**The optimal universal NOT gate**

**Premises and conventions**

A qubit has basis states |0⟩ and |1⟩, and X, Y, Z are the Pauli matrices in this basis, collected in σ = (X, Y, Z). A pure state with unit Bloch vector n is

ρ(n) = (𝟙 + n·σ)/2.

The state orthogonal to it is ρ(−n) = 𝟙 − ρ(n). An unknown n is drawn uniformly from the sphere, and Av denotes the average over n. A device receives N copies, ρ(n)^⊗N, and returns one qubit. It is described by a completely positive, trace-preserving map 𝓔, called a channel. Its fidelity with the orthogonal state is

F(n) = tr[ρ(−n) 𝓔(ρ(n)^⊗N)].

We seek the largest mean fidelity Av F(n) and the largest worst-case fidelity min F(n). Since a minimum cannot exceed a mean, an upper bound on the first also bounds the second.

**Why the perfect gate is not a channel**

Let * denote complex conjugation of components in the basis |0⟩, |1⟩, and define Θ|ψ⟩ = iY|ψ*⟩. It sends α|0⟩ + β|1⟩ to β*|0⟩ − α*|1⟩, which is orthogonal to the input. Because iY is unitary, ⟨Θφ|Θψ⟩ = ⟨φ|ψ⟩*, so Θ is antiunitary.

On density operators the perfect gate must send ρ(n) to 𝟙 − ρ(n). The operators ρ(n) span all 2×2 matrices, so the linear extension is unique:

𝓝(A) = tr(A) 𝟙 − A.

By Choi's theorem, a linear map is completely positive if and only if its Choi operator is positive semidefinite. With |Φ⟩ = (|00⟩ + |11⟩)/√2 and a, b running over 0 and 1,

Σ_ab |a⟩⟨b| ⊗ 𝓝(|a⟩⟨b|) = 𝟙⊗𝟙 − 2|Φ⟩⟨Φ|.

This operator has eigenvalue −1 on |Φ⟩. Hence 𝓝 is not completely positive, and no channel inverts every Bloch vector.

**Reducing the optimisation to an eigenvalue problem**

The inputs lie in the symmetric subspace S_N of N qubits, which has dimension N + 1 and carries the irreducible spin-N/2 representation of SU(2). It suffices to consider 𝓔 on S_N. Since 𝓔 preserves the trace and ρ(−n) = 𝟙 − ρ(n),

Av F = 1 − G, where G = Av tr[ρ(n) 𝓔(ρ(n)^⊗N)].

The task is therefore to minimise G. Let |a⟩ now run over the normalised Dicke basis of S_N, whose vectors have real components in the computational basis. Define

C = Σ_ab |a⟩⟨b| ⊗ 𝓔(|a⟩⟨b|).

Then C ≥ 0, and trace preservation gives tr C = N + 1. Expanding A in the Dicke basis gives 𝓔(A) = tr₁[(Aᵀ⊗𝟙)C], where tr₁ is the trace over S_N. Consequently

G = tr(CΩ), Ω = Av[(ρ(n)^⊗N)ᵀ ⊗ ρ(n)].

Transposition reverses the sign of Y and leaves X and Z unchanged. Conjugation by Y reverses X and Z and leaves Y unchanged. Therefore ρ(n)ᵀ = Yρ(−n)Y. Put V = Y^⊗N ⊗ 𝟙, which is unitary and maps S_N ⊗ ℂ² to itself, and let C′ = VCV. Then

G = tr(C′Ω′), Ω′ = Av[ρ(−n)^⊗N ⊗ ρ(n)],

with C′ ≥ 0 and tr C′ = N + 1.

**The two eigenvalues and the bound**

A common rotation of all N + 1 qubits permutes the directions n and leaves their uniform distribution unchanged. Thus Ω′ commutes with U^⊗(N+1) for every U in SU(2). The space decomposes into two inequivalent irreducible parts:

spin N/2 ⊗ spin 1/2 = spin (N+1)/2 ⊕ spin (N−1)/2.

Their dimensions are N + 2 and N. With projectors P₊ and P₋, Schur's lemma gives

Ω′ = λ₊P₊ + λ₋P₋.

The higher-spin part is the fully symmetric subspace of N + 1 qubits. To find λ₊, take the trace of P₊Ω′. Every term in the average contributes equally, because P₊ commutes with common rotations, so we may evaluate the term with state |0⟩^⊗N|1⟩. The symmetric vector with one qubit in |1⟩ is an equal superposition of N + 1 orthonormal product states, each with amplitude 1/√(N+1). The squared overlap is therefore 1/(N+1), and

(N + 2)λ₊ = 1/(N + 1), so λ₊ = 1/[(N + 1)(N + 2)].

Since tr Ω′ = 1,

Nλ₋ = 1 − 1/(N + 1), so λ₋ = 1/(N + 1).

Thus λ₊ < λ₋. Positivity of C′ now gives

G ≥ λ₊ tr C′ = 1/(N + 2),

and hence

Av F ≤ (N + 1)/(N + 2).

**Estimate and prepare attains the bound**

By Schur's lemma, Av ρ(m)^⊗N is proportional to the identity on S_N. Its trace is 1, so it equals 𝟙/(N + 1). The positive operators

M(m) = (N + 1) ρ(m)^⊗N,

with uniform measure over directions m, therefore form a complete measurement on S_N. On outcome m, prepare ρ(−m).

The outcome density relative to the uniform measure is (N + 1)u^N, where u = tr[ρ(n)ρ(m)] = (1 + n·m)/2. The prepared state has fidelity tr[ρ(−n)ρ(−m)] = u. For uniform m, the variable n·m is uniform on [−1, 1], so u is uniform on [0, 1]. It follows that

F(n) = (N + 1) ∫₀¹ u^(N+1) du = (N + 1)/(N + 2).

This value does not depend on n, so both the mean and the worst-case optimum are

F_opt(N) = (N + 1)/(N + 2).

Any measurement followed by state preparation is a channel and obeys the same bound, so this estimate-and-prepare strategy is optimal in its class too.

**One copy: the channel**

For N = 1, equality in the bound requires tr(P₋C′) = 0. Write 𝓔(ρ) = Σ_i K_i ρ K_i†. The operator P₋ projects onto the singlet, and Y⊗𝟙 maps the singlet to |Φ⟩ up to a phase. The condition therefore says that ⟨Φ|C|Φ⟩ = Σ_i |tr K_i|²/2 vanishes. Every K_i is traceless and is a combination of σ₁ = X, σ₂ = Y and σ₃ = Z. Thus

𝓔(ρ) = Σ_jk W_jk σ_j ρ σ_k,

where W is a positive semidefinite Hermitian 3×3 matrix. Trace preservation reads Σ_jk W_jk σ_kσ_j = 𝟙. Its identity part gives tr W = 1. Its Pauli part makes the antisymmetric part of W vanish, so W is real and symmetric.

For a pure state, tr[ρ(n)σ_jρ(n)σ_k] = n_j n_k. Hence

F(n) = 1 − Σ_jk n_j W_jk n_k.

Worst-case optimality requires F(n) = 2/3 for every n: the mean is 2/3, F is continuous, and no value may lie below 2/3. A real symmetric W with n·Wn = 1/3 for every unit n is one third of the identity. The worst-case optimal channel is therefore

𝓔(ρ) = (XρX + YρY + ZρZ)/3.

To read off its action, use ρ + XρX + YρY + ZρZ = 2 tr(ρ) 𝟙. For unit trace this gives

𝓔(ρ) = (2·𝟙 − ρ)/3, 𝓔(ρ(n)) = (𝟙 − n·σ/3)/2.

The Bloch vector is reversed and shortened to one third, and F = (1 + 1/3)/2 = 2/3.

**Realisation with two ancillas**

Prepare two ancilla qubits in

|χ⟩ = (|01⟩ + |10⟩ + |11⟩)/√3

and apply, with the ancillas written first,

U = |00⟩⟨00|⊗𝟙 + |01⟩⟨01|⊗X + |10⟩⟨10|⊗Y + |11⟩⟨11|⊗Z.

U is unitary because each block is unitary. Discarding the ancillas removes terms between different ancilla basis states and leaves each Pauli operation with weight 1/3, which is 𝓔.

One ancilla qubit in a pure state would not suffice. Discarding one qubit then yields at most two Kraus operators, and so a Choi operator of rank at most 2. The Choi operator of 𝓔 is (2/3)(𝟙⊗𝟙 − |Φ⟩⟨Φ|), which has rank 3.

**Numerical illustration: a fluxonium qubit with two ancillas**

Consider a model fluxonium qubit restricted to its two lowest levels, with |0⟩ the lower one. Its assumed transition frequency is f = 0.3 GHz. Two ancillas implement the gate above, which is taken to be ideal and instantaneous. The output is then stored for a time t = 0.01 ms in contact with a bath at T = 20 mK. The assumed relaxation and coherence times are T₁ = 0.2 ms and T₂ = 0.1 ms.

In the frame rotating at f, the Bloch vector r of the stored qubit is taken to obey

dr_x/dt = −r_x/T₂, dr_y/dt = −r_y/T₂, dr_z/dt = (z_eq − r_z)/T₁.

The two-level Boltzmann populations give z_eq = tanh[hf/(2k_BT)] = 0.345.

The gate supplies r(0) = −n/3. Let θ be the polar angle of n, and set a = exp(−t/T₁) and b = exp(−t/T₂). Solving the three equations gives

r_x = −b n_x/3, r_y = −b n_y/3, r_z = −a n_z/3 + z_eq(1 − a).

Inserting these in F = (1 − n·r)/2 yields

F(θ) = ½[1 + (b sin²θ + a cos²θ)/3 − z_eq(1 − a) cos θ].

Over the sphere, cos θ averages to 0, cos²θ to 1/3 and sin²θ to 2/3, so

Av F = ½[1 + (2b + a)/9].

Here a = 0.9512 and b = 0.9048. The mean fidelity is 0.6534, compared with 0.6667 immediately after the gate.

For an input at θ = π/3 the stored fidelity is 0.6485; for the opposite input, at θ = 2π/3, it is 0.6569. The difference comes from the term z_eq(1 − a) cos θ: relaxation pulls the output towards |0⟩, which lowers the fidelity when the orthogonal target lies in the hemisphere of |1⟩. In this model, storage thus removes the state independence that the gate itself possesses.

The fidelity F(θ) is plotted against the polar angle θ of the input, immediately after the gate and for three storage times t, with f = 0.3 GHz, T = 20 mK, T₁ = 0.2 ms and T₂ = 0.1 ms held fixed. The line is flat at t = 0 and becomes increasingly uneven as t grows: the fidelity stays close to 2/3 at θ = π but falls markedly for inputs in the hemisphere of |0⟩.

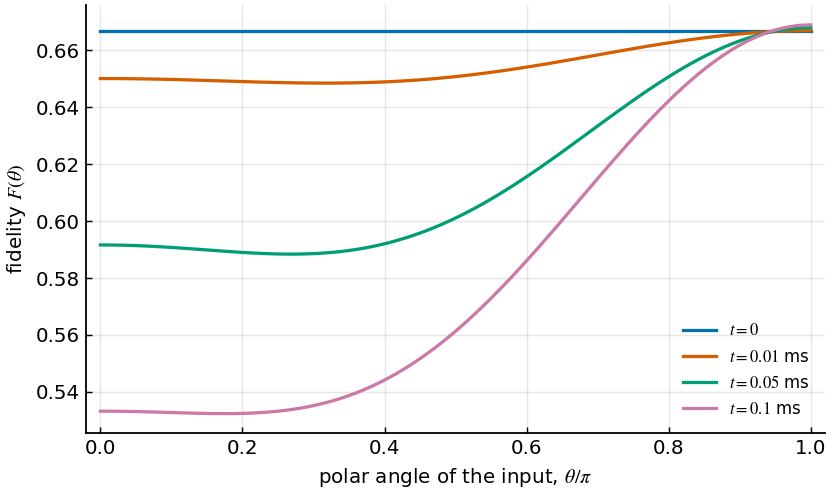

